# From the Mott–Schottky intercept to the barrier height: a wrong attempt and its repair

## The diode

A planar Pt contact of area $A$ = 0.1 mm² lies on n-type β-Ga₂O₃ with donor density $N$ = 1.0 × 10¹⁷ cm⁻³, at $T$ = 300 K. The surface normal is along $a^*$, where the static relative permittivity is 10.2 (compiled value, Gopalan 2020); $\varepsilon$ is this number times $\varepsilon_0$.

We assume a barrier height $\phi_B$ = 1.2 V and a parabolic conduction band with density-of-states mass $m^*$ = 0.3 $m_e$. Results that rest on these two parameters belong to the model, not to a real Pt contact.

The conventions are:

- $q$ is the positive elementary charge, and $V_T=kT/q$.
- $V$ is the potential of the metal relative to the semiconductor, so reverse bias is negative.
- $q\phi_B$ is the height of the conduction-band edge $E_c$ at the interface above the metal's Fermi level.
- $qV_{bi}$ is the rise of $E_c$ from the neutral bulk to the interface at zero bias.

The donors are uniform and fully ionised, and the semiconductor is thick enough to have a neutral bulk. Its electrons obey Boltzmann statistics, follow the measuring signal and share one flat Fermi level $E_F$. The model has no holes, traps, interfacial layer or series resistance, and $\phi_B$ is independent of bias and doping.

Equation (4), derived below, gives these small-signal capacitances. The task is to recover $\phi_B$ from them.

| $V$ (V) | $C$ (pF) | $1/C^2$ (nF⁻²) |
|---|---|---|
| 0 | 81.923 | 149.00 |
| −2 | 48.482 | 425.44 |
| −4 | 37.746 | 701.88 |

## The wrong attempt

**This attempt reaches a wrong answer.** One of its four lines is faulty; try to catch it as you read.

**Line 1.** In depletion, the Mott–Schottky line with the majority-carrier tail correction is

$$\frac{1}{C^2}=\frac{2\,(V_{bi}-V-V_T)}{q\varepsilon NA^2}.\tag{1}$$

**Line 2.** The readings fall on a line of slope $-s$, with $s$ = 138.2 nF⁻² V⁻¹. Hence $N=2/(q\varepsilon A^2s)$ = 1.00 × 10¹⁷ cm⁻³.

**Line 3.** The line meets the voltage axis at $V_0$ = 1.078 V. With $V_T$ = 25.9 mV, this gives $V_{bi}=V_0+V_T$ = 1.104 V.

**Line 4.** An electron must climb $qV_{bi}$ to reach the metal, so the corrected intercept is the barrier height: $\phi_B=V_{bi}$ = 1.104 V. **(Wrong.)**

> **Stop and predict.** Suppose you did not know the assumed barrier. The plot is straight and the slope returns the right doping. What could still expose the answer? Work out where it puts the Fermi level in the bulk.

## The symptom

At zero bias, metal and semiconductor share one Fermi level. The band edge lies $q\phi_B$ above it at the interface and is lower by $qV_{bi}$ in the bulk. If $\phi_B=V_{bi}$, the bulk band edge coincides with the Fermi level.

The effective density of states of the band is

$$N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2},$$

here 4.12 × 10¹⁸ cm⁻³. A Fermi level at the band edge calls for Fermi–Dirac statistics, which give the electron density

$$n=N_c\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t}},$$

where $t$ is the kinetic energy in units of $kT$. This is 0.765 $N_c$, or 3.15 × 10¹⁸ cm⁻³. But a neutral bulk has $n=N$, and Line 2 found $N$. **The attempt implies 31.5 times as many electrons as its own slope allows.**

A second symptom appears when the doping changes. For a diode with the same barrier and $N$ = 1.0 × 10¹⁶ cm⁻³, the four lines return 1.044 V. The supposed barrier has moved by 59.5 mV, although the model holds it fixed.

> **Stop and predict.** Which line is faulty? Ask from which energy the electron starts its climb.

## The faulty line

Line 4 is at fault. The climb $qV_{bi}$ starts at the bulk *band edge*, whereas $q\phi_B$ is measured from the *Fermi level*. Define the distance between these levels by $q\xi=E_c(\text{bulk})-E_F$. Neutrality and Boltzmann statistics give $N=N_c\,e^{-\xi/V_T}$, so

$$\xi=V_T\ln\frac{N_c}{N}.\tag{2}$$

The Boltzmann premise requires $N\ll N_c$, which makes $\xi$ positive. Line 4 silently set it to zero.

## The mended derivation

Let $x$ be the depth below the interface, and write $E_c(x)=E_c(\text{bulk})+q\psi(x)$. Under bias the metal's Fermi level lies at $E_F-qV$, so $E_c(0)=E_F-qV+q\phi_B$. Subtracting $E_c(\text{bulk})=E_F+q\xi$ gives the total band bending:

$$\psi_s=\psi(0)=\phi_B-\xi-V=V_{bi}-V,\qquad V_{bi}=\phi_B-\xi.\tag{3}$$

The electron density is $n=Ne^{-\psi/V_T}$ and the electrostatic potential is $-\psi$. Poisson's equation therefore reads

$$\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon}\left(1-e^{-\psi/V_T}\right).$$

The exponential describes the tail of electrons reaching from the bulk into the depletion region.

> **Stop and predict.** For $\psi_s\gg V_T$, will this tail change the slope of $1/C^2$ against $V$, or its intercept?

Multiply by $d\psi/dx$ and integrate from the bulk, where $\psi$ and $d\psi/dx$ vanish:

$$\frac12\left(\frac{d\psi}{dx}\right)^2=\frac{qN}{\varepsilon}\left(\psi-V_T+V_Te^{-\psi/V_T}\right).$$

By Gauss's law the semiconductor's charge per unit area is $\varepsilon\,|d\psi/dx|$ at $x=0$. With $u=\psi_s/V_T$, it is

$$Q=\sqrt{2q\varepsilon N\left(\psi_s-V_T+V_Te^{-u}\right)}.$$

The capacitance is $C=A\,dQ/d\psi_s=Aq\varepsilon N(1-e^{-u})/Q$, so

$$\frac{1}{C^2}=\frac{2\left(\psi_s-V_T+V_Te^{-u}\right)}{q\varepsilon NA^2\left(1-e^{-u}\right)^2}.\tag{4}$$

At zero bias our diode has $u$ = 42.7 and $e^{-u}$ = 2.9 × 10⁻¹⁹, and reverse bias increases $u$. Dropping $e^{-u}$ for $u\gg1$ turns (4) into (1), which confirms Line 1.

The term $-V_T$ survives because the tail contributes $\int_0^\infty e^{-\psi/V_T}d\psi=V_T$ to the first integral. It leaves the slope alone and moves the intercept to $V_0=V_{bi}-V_T$.

> **Stop and predict.** Combine this intercept with (2) and (3). Which two terms separate $V_0$ from $\phi_B$, and with which signs?

Both must be added, and the mended Line 4 is

$$\boxed{\phi_B=V_0+V_T+V_T\ln\frac{N_c}{N}}\tag{5}$$

with $N$ taken from the slope. It holds under the stated premises, for $N\ll N_c$ and readings with $V_{bi}-V\gg V_T$.

For our diode the three terms are 1.0780 V, 0.0259 V and 0.0962 V. Their sum is 1.200 V, the assumed barrier.

## The size of the error

The attempt falls short by $\xi$ = 96.2 mV, which is 8.0 % of the barrier. That is 3.72 times the tail correction that Line 3 took care to include. Taking the bare intercept $V_0$ as the barrier omits both terms and falls short by 122 mV.

For thermionic emission with a fixed prefactor, the saturation current is proportional to $e^{-\phi_B/V_T}$. The attempt's barrier therefore overestimates that current by the factor $e^{\xi/V_T}=N_c/N$ = 41.2.

> **Stop and predict.** Does lighter doping make the error smaller or larger?

It makes it larger: by (2), each tenfold reduction of $N$ adds $V_T\ln 10$ = 59.5 mV to $\xi$. This is the drift found as the second symptom, and (5) removes it.

How far does each estimate stray from the true barrier as the doping changes? The plot shows the bare intercept, the wrong attempt and the mended result against $N$, with $\phi_B$ = 1.2 V, $m^*$ = 0.3 $m_e$ and $T$ = 300 K held fixed. The tail correction only lifts the intercept by a constant 25.9 mV, so the attempt still falls short by $\xi$, a gap that widens towards light doping, while (5) returns the assumed barrier throughout.

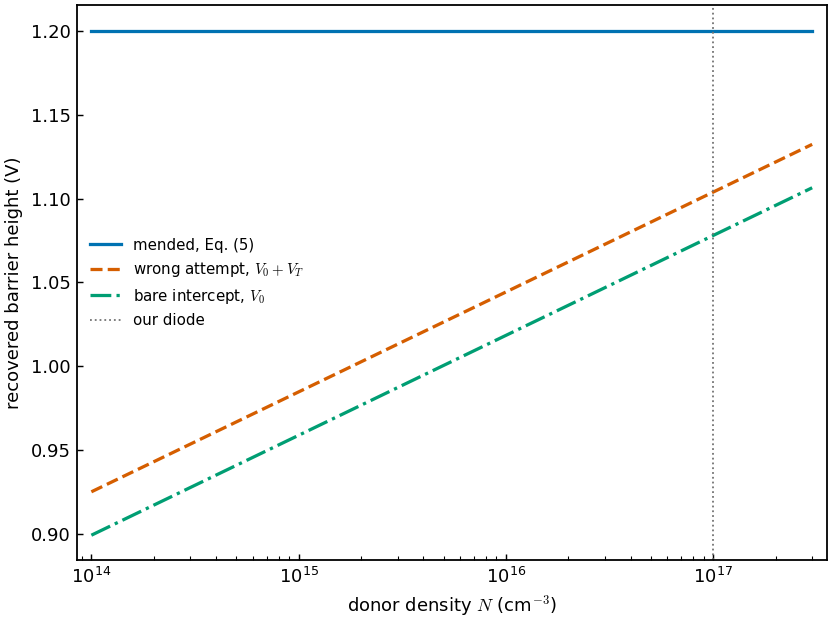

| $N$ (cm⁻³) | Wrong barrier (V) | Omitted $\xi$ (mV) | Mended barrier (V) |
|---|---|---|---|
| 1.0 × 10¹⁷ | 1.104 | 96 | 1.200 |
| 1.0 × 10¹⁶ | 1.044 | 156 | 1.200 |
| 1.0 × 10¹⁵ | 0.985 | 215 | 1.200 |

> **Stop and predict.** If you analysed the same readings with twice the effective mass, which of $N$, $V_{bi}$ and $\phi_B$ would change?

Equation (1) contains no mass, so $N$ and $V_{bi}$ would stay as they are. Since $N_c\propto m^{*3/2}$, the barrier from (5) would rise by $\tfrac32V_T\ln2$ = 26.9 mV. The slope and intercept thus fix the doping and the band bending, while the barrier height needs $N_c$ as a further input.